# Grain boundaries and electronic heat conduction: the Mayadas–Shatzkes formula

Elastic scattering at grain boundaries lowers the electronic thermal conductivity of a metal from its single-crystal value $\kappa_{e0}$ to $\kappa_e$, with

$$\frac{\kappa_e}{\kappa_{e0}}=F(a)=1-\frac{3}{2}a+3a^2-3a^3\ln\left(1+\frac1a\right),\qquad a=\frac{L}{D}\,\frac{R}{1-R}.\tag{1}$$

Here $L$ is the mean free path inside a grain and $D$ is the grain size, taken as the mean spacing of boundaries along the heat flow. $R$ is the reflection probability of one boundary for an electron arriving at the angle $\pi/4$ to its normal. Route 1 derives Eq. (1) from a scattering rate and the Boltzmann equation. Route 2 derives it from transmission probabilities and the Landauer formula.

## The shared model

Both routes start from these premises.

1. The carriers are free electrons of mass $m$ with two spin states, Fermi wave number $k_F$, Fermi speed $v=\hbar k_F/m$ and Fermi energy $E_F$.
2. The gas is degenerate, $k_BT\ll E_F$. We work to leading order in $k_BT/E_F$, so speeds, densities of states and scattering probabilities take their values at $E_F$.
3. Heat flows along $x$, the response is linear, and there are no side walls.
4. Inside a grain, heat and charge currents relax with one time $\tau$, the same for all directions of motion, and $L=v\tau$.
5. The boundaries are $N$ static planes normal to $x$ in a length $X$, so $D=X/N$. Their potential is $V(x)=S\sum_n\delta(x-x_n)$, with strength $S$.

A plane conserves the energy and the wave vector $\mathbf k_\parallel$ parallel to it, so it either transmits an electron or reverses $k_x$. We label directions by $\mu=|k_x|/k_F$, the cosine of the angle of incidence, with $0\le\mu\le1$.

Let $\varepsilon$ be the energy measured from the electrochemical potential, which is held uniform. Let $f_0$ be the Fermi function and $f_0'=\partial f_0/\partial\varepsilon$. We use the Sommerfeld integrals

$$\int(-f_0')\,d\varepsilon=1,\qquad\int\varepsilon\,(-f_0')\,d\varepsilon=0,\qquad\int\varepsilon^2(-f_0')\,d\varepsilon=\frac{\pi^2}{3}k_B^2T^2.\tag{2}$$

A temperature change acts through $\partial f_0/\partial T=(\varepsilon/T)(-f_0')$. By the second integral it drives no charge current at this order, so the coefficient found below is the thermal conductivity at zero electric current.

### One boundary and the meaning of R

For a plane at $x=0$ and $k_x>0$, write the wave as $e^{ik_xx}+\rho e^{-ik_xx}$ on the left. By continuity it is $(1+\rho)e^{ik_xx}$ on the right. The Schrödinger equation makes the slope jump by $2mS/\hbar^2$ times the value at the plane:

$$2ik_x\rho=\frac{2mS}{\hbar^2}(1+\rho).$$

The reflection probability is $r=|\rho|^2$ and the transmission probability is $1-r=|1+\rho|^2$. Therefore

$$\frac{r(\mu)}{1-r(\mu)}=\frac{\beta}{\mu^2},\qquad\beta=\left(\frac{S}{\hbar v}\right)^2.\tag{3}$$

Because $r$ depends on direction, a single number $R$ needs a convention. Ours is $R=r$ at $\mu^2=1/2$, which gives

$$\frac{R}{1-R}=2\beta,\qquad a=\frac{2\beta L}{D}.\tag{4}$$

Equivalently, $(1-R)/R$ is the average of $(1-r)/r$ over the incident flux, whose weight is $2\mu\,d\mu$, since $\int_0^1 2\mu\,(\mu^2/\beta)\,d\mu=1/(2\beta)$.

The reflection probability at normal incidence is $r_\perp=\beta/(1+\beta)=R/(2-R)$. In terms of it, $a=2(L/D)\,r_\perp/(1-r_\perp)$, so inserting $r_\perp$ for $R$ in Eq. (1) would halve $a$.

## Route 1: golden rule and Boltzmann equation

This route treats all the planes together as a weak random perturbation of plane waves.

### Step 1: the reversal rate

Take normalised plane waves in a periodic box of length $X$. With $q=k_x-k_x'$, the matrix element is

$$\langle\mathbf k'|V|\mathbf k\rangle=\delta_{\mathbf k_\parallel',\mathbf k_\parallel}\,\frac SX\sum_{n=1}^N e^{iqx_n}.$$

Let the positions $x_n$ be independent and uniformly distributed. The element with $q=0$ shifts all energies equally and moves no electron to another state. Any other allowed $q$ is a nonzero multiple of $2\pi/X$, so each phase factor averages to zero. In the squared sum the cross terms then drop out and the $N$ diagonal terms remain. The mean squared element is $S^2N/X^2=S^2/(DX)$.

In Fermi's golden rule the sum over final states becomes $(X/2\pi)\int dk_x'$. Energy conservation selects $k_x'=-k_x$, where the slope of the energy has magnitude $\hbar v\mu$. The rate of reversal is

$$w(\mu)=\frac{2\pi}{\hbar}\,\frac{S^2}{DX}\,\frac{X}{2\pi}\,\frac{1}{\hbar v\mu}=\frac{v\beta}{D\mu}.\tag{5}$$

### Step 2: the distribution

Write the occupation as $f_0+g$, with $f_0$ at the local temperature, and let $\bar{\mathbf k}$ be $\mathbf k$ with $k_x$ reversed. Scattering inside the grains relaxes $g$ to zero at the rate $1/\tau$. The boundaries exchange electrons between $\mathbf k$ and $\bar{\mathbf k}$ at the same rate in both directions, so the Pauli blocking terms cancel. The steady, linearised Boltzmann equation is

$$v_x\,\frac{\varepsilon}{T}(-f_0')\,\frac{dT}{dx}=-\frac{g(\mathbf k)}{\tau}-w\left[g(\mathbf k)-g(\bar{\mathbf k})\right].$$

The left side is odd in $k_x$. Adding the equations for $\mathbf k$ and $\bar{\mathbf k}$ gives $g(\bar{\mathbf k})=-g(\mathbf k)$, so the bracket equals $2g(\mathbf k)$. The solution is

$$g=-\tau^*v_x\,\frac{\varepsilon}{T}(-f_0')\,\frac{dT}{dx},\qquad\frac1{\tau^*}=\frac1\tau+2w=\frac1\tau\left(1+\frac a\mu\right),\tag{6}$$

where the last step uses Eqs. (4) and (5). The factor 2 arises because a reversal changes an electron's contribution to the current by twice its value.

### Step 3: the heat flux

The heat flux is $j=2\int\varepsilon\,v_x\,g\,d^3k/(2\pi)^3$. The density of states per volume, with spin, is $\nu=mk_F/(\pi^2\hbar^2)$. On the Fermi sphere $\mu$ is uniformly distributed and $v_x^2=v^2\mu^2$. The third integral of Eq. (2) then gives $j=-\kappa_e\,dT/dx$ with

$$\kappa_e=Cv^2\int_0^1\mu^2\tau^*\,d\mu=CvL\int_0^1\frac{\mu^3}{\mu+a}\,d\mu,\qquad C=\frac{\pi^2}{3}k_B^2T\nu.$$

Setting $a=0$ gives the single-crystal value

$$\kappa_{e0}=\frac13CvL=\frac{k_B^2Tk_F^2L}{9\hbar}.\tag{7}$$

### Step 4: the angular integral

Polynomial division gives

$$\frac{\mu^3}{\mu+a}=\mu^2-a\mu+a^2-\frac{a^3}{\mu+a}.$$

Integrating term by term,

$$\frac{\kappa_e}{\kappa_{e0}}=3\int_0^1\frac{\mu^3\,d\mu}{\mu+a}=3\left[\frac13-\frac a2+a^2-a^3\ln\frac{1+a}{a}\right],\tag{8}$$

which is Eq. (1).

## Route 2: transmission probabilities and the Landauer formula

This route places a slab of length $X$ between two reservoirs and follows the electrons through one obstacle after another. Each value of $\mathbf k_\parallel$ is a channel with its own $\mu$. We take the channels to be independent, and we take the phase to be lost between successive reflections, so that probabilities add.

### Step 1: obstacles in series

Consider two obstacles with transmission probabilities $t_1,t_2$ and reflection probabilities $r_i=1-t_i$, each the same from both sides. An electron can pass after any number of round trips between them:

$$t_{12}=t_1t_2\sum_{n=0}^\infty(r_1r_2)^n=\frac{t_1t_2}{1-r_1r_2}.$$

Since $1-r_1r_2-t_1t_2=r_1t_2+r_2t_1$,

$$\frac{1-t_{12}}{t_{12}}=\frac{r_1}{t_1}+\frac{r_2}{t_2}.\tag{9}$$

The pair again transmits equally from both sides. By induction, the ratio of reflection to transmission adds over any number of obstacles, in any order.

### Step 2: the transmission of the slab

Inside a grain, let scattering reverse $k_x$ within the channel at the rate $1/(2\tau)$. The difference between the right-moving and left-moving populations then decays at the rate $1/\tau$, as premise 4 requires.

An electron crosses a slice $dx$ in the time $dx/(v\mu)$, so the slice reflects with probability $dx/(2L\mu)$. By Eq. (9), all slices together contribute $X/(2L\mu)$. Each of the $X/D$ boundaries contributes $\beta/\mu^2$, by Eq. (3). The transmission $t(\mu)$ of the slab therefore obeys

$$\frac{1-t}{t}=\frac{X}{2L\mu}+\frac XD\,\frac{\beta}{\mu^2}.$$

With $a$ from Eq. (4), this is

$$t(\mu)=\frac{\lambda}{X+\lambda},\qquad\lambda(\mu)=\frac{2L\mu^2}{\mu+a}.\tag{10}$$

### Step 3: the conductance

Let the reservoirs absorb every electron that reaches them and differ in temperature by a small $\Delta T$. Their occupations differ by $(\varepsilon/T)(-f_0')\,\Delta T$. For one spin and one direction of travel, the speed times the number of states per unit length and energy is $1/h$, with $h=2\pi\hbar$. One channel thus carries, per spin, the heat current

$$\frac{t}{h}\int\varepsilon\,\frac{\varepsilon}{T}(-f_0')\,\Delta T\,d\varepsilon=\frac{\pi^2k_B^2T}{3h}\,t\,\Delta T.$$

Because $k_\parallel^2=k_F^2(1-\mu^2)$, the number of channels per area in the interval $d\mu$, with spin, is $2\,d^2k_\parallel/(2\pi)^2=(k_F^2/\pi)\,\mu\,d\mu$. The thermal conductance per area is

$$G=2G_0\int_0^1\mu\,t(\mu)\,d\mu,\qquad G_0=\frac{k_B^2Tk_F^2}{12\hbar},\tag{11}$$

where $G_0$ is the ballistic value, reached when $t=1$.

### Step 4: the long slab

The conductivity is the limit of $XG$ for large $X$ at fixed $D$. The product $Xt$ tends to $\lambda$ and is bounded by $2L$, so the limit passes under the integral:

$$\kappa_e=2G_0\int_0^1\mu\,\lambda\,d\mu=4G_0L\int_0^1\frac{\mu^3}{\mu+a}\,d\mu.\tag{12}$$

At $a=0$ this is $4G_0L/3=k_B^2Tk_F^2L/(9\hbar)$, in agreement with Eq. (7). The ratio $\kappa_e/\kappa_{e0}$ is the elementary integral of Eq. (8), so Eq. (1) follows again.

## What each route assumes

Beyond the five shared premises, the routes rest on different ones.

| Premise | Route 1 | Route 2 |
|---|---|---|
| Boundary strength | Weak, $\beta\ll1$; rate taken to lowest order in $S$ | Any $S$ |
| Boundary positions | Independent and uniform, then averaged | Any arrangement with mean spacing $D$ |
| Interference | Cross terms average to zero; successive scatterings are described by rates | Phase is lost between successive reflections |
| Scattering in a grain | Relaxation to local equilibrium at the rate $1/\tau$ | Reversal within a channel at the rate $1/(2\tau)$; no transfer between channels |
| Driving | Uniform temperature gradient in the averaged medium | Two reservoirs, with $X\gg\lambda$ for Eq. (12) |

**The two pictures of a grain agree** because each damps the part of the distribution that is odd in $k_x$ at the rate $1/\tau$, and that part carries the heat.

**The two pictures of a boundary agree** because of Eq. (3). Route 1 keeps the term of order $S^2$. Route 2 sums all repeated reflections and finds that the additive quantity is $r/(1-r)$, which for a delta-function plane is proportional to $S^2$ with no higher terms. Route 1 cannot distinguish $R/(1-R)$ from $R$, since they differ at order $S^4$. For strong boundaries, Eq. (1) therefore rests on Route 2 and its premise of independent channels.

**Route 1 applies its weak-scattering rate to all directions**, including the grazing ones with $\mu<\sqrt\beta$, for which $r>1/2$. For $\beta<1$ these carry the fraction $3\int_0^{\sqrt\beta}\mu^2\,d\mu=\beta^{3/2}$ of $\kappa_{e0}$. They carry a smaller fraction of $\kappa_e$, because the factor $\mu/(\mu+a)$ grows with $\mu$.

**Both routes take the boundaries to be elastic and use one $\tau$ for heat and charge.** Driving with a voltage then replaces the third integral of Eq. (2) by the first and leaves the angular integral unchanged. The electrical conductivity $\sigma$ falls by the same factor $F(a)$, and the Wiedemann–Franz law $\kappa_e/(\sigma T)=\pi^2k_B^2/(3e^2)$ holds, with $e$ the elementary charge.

## Limits and a model plug

The integrand of Eq. (8) decreases with $a$, so $F$ falls monotonically from $F(0)=1$. For small $a$, $F\simeq1-3a/2$. For large $a$, replacing $\mu+a$ by $a$ gives $F\simeq3/(4a)$, that is,

$$\kappa_e\simeq DG_0\,\frac{1-R}{R}.$$

In this limit $L$ drops out, and each boundary acts as a series resistance $R/[(1-R)G_0]$ for unit area.

The conductivity passes smoothly from its single-crystal value to this series-resistance limit and stays below both, as the plot of $F(a)$ against $a$ on logarithmic axes shows. The limits 1 and $3/(4a)$ meet at $a=3/4$, where $F$ is only 0.49. The vertical line marks the model plug described next, whose $a$ = 0.333 lies in the crossover, where the full Eq. (1) is needed.

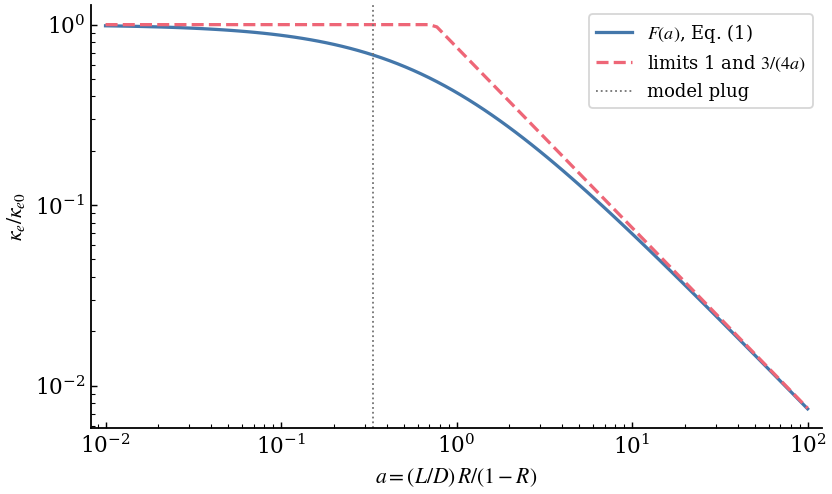

We represent a tungsten plug with grains of 30 nm at 350 K by a model free-electron metal. Its assumed parameters are the free-electron mass, $k_F$ = 12 nm$^{-1}$, $L$ = 15 nm at this temperature, and $R$ = 0.4. The results belong to this model and are not measured properties of tungsten.

The ratio $k_BT/E_F$ is 0.00550, so premise 2 is met. Equation (7) gives $\kappa_{e0}$ = 152 W/(m K). The table applies Eq. (1) to the assumed $R$ and to two further assumed values, using Route 2 for the strong boundaries.

| $R$ | $r_\perp$ | $a$ | $F(a)$ | $\kappa_e$ in W/(m K) |
|---|---|---|---|---|
| 0.1 | 0.0526 | 0.0556 | 0.924 | 140 |
| 0.4 | 0.250 | 0.333 | 0.679 | 103 |
| 0.7 | 0.538 | 1.17 | 0.384 | 58.3 |

At $R$ = 0.4 the boundaries remove 32.1 % of the electronic conductivity. For a plug of height $X$ = 300 nm, the electronic thermal resistance for unit area is then $X/\kappa_e$ = 2.91 × 10⁻⁹ m² K/W. Equations (10) and (11), evaluated at this finite height, give $1/G$ = 3.07 × 10⁻⁹ m² K/W between the reservoirs. The second value is larger because $t<\lambda/X$ in every channel, and the ratio of the two tends to 1 as the plug grows longer.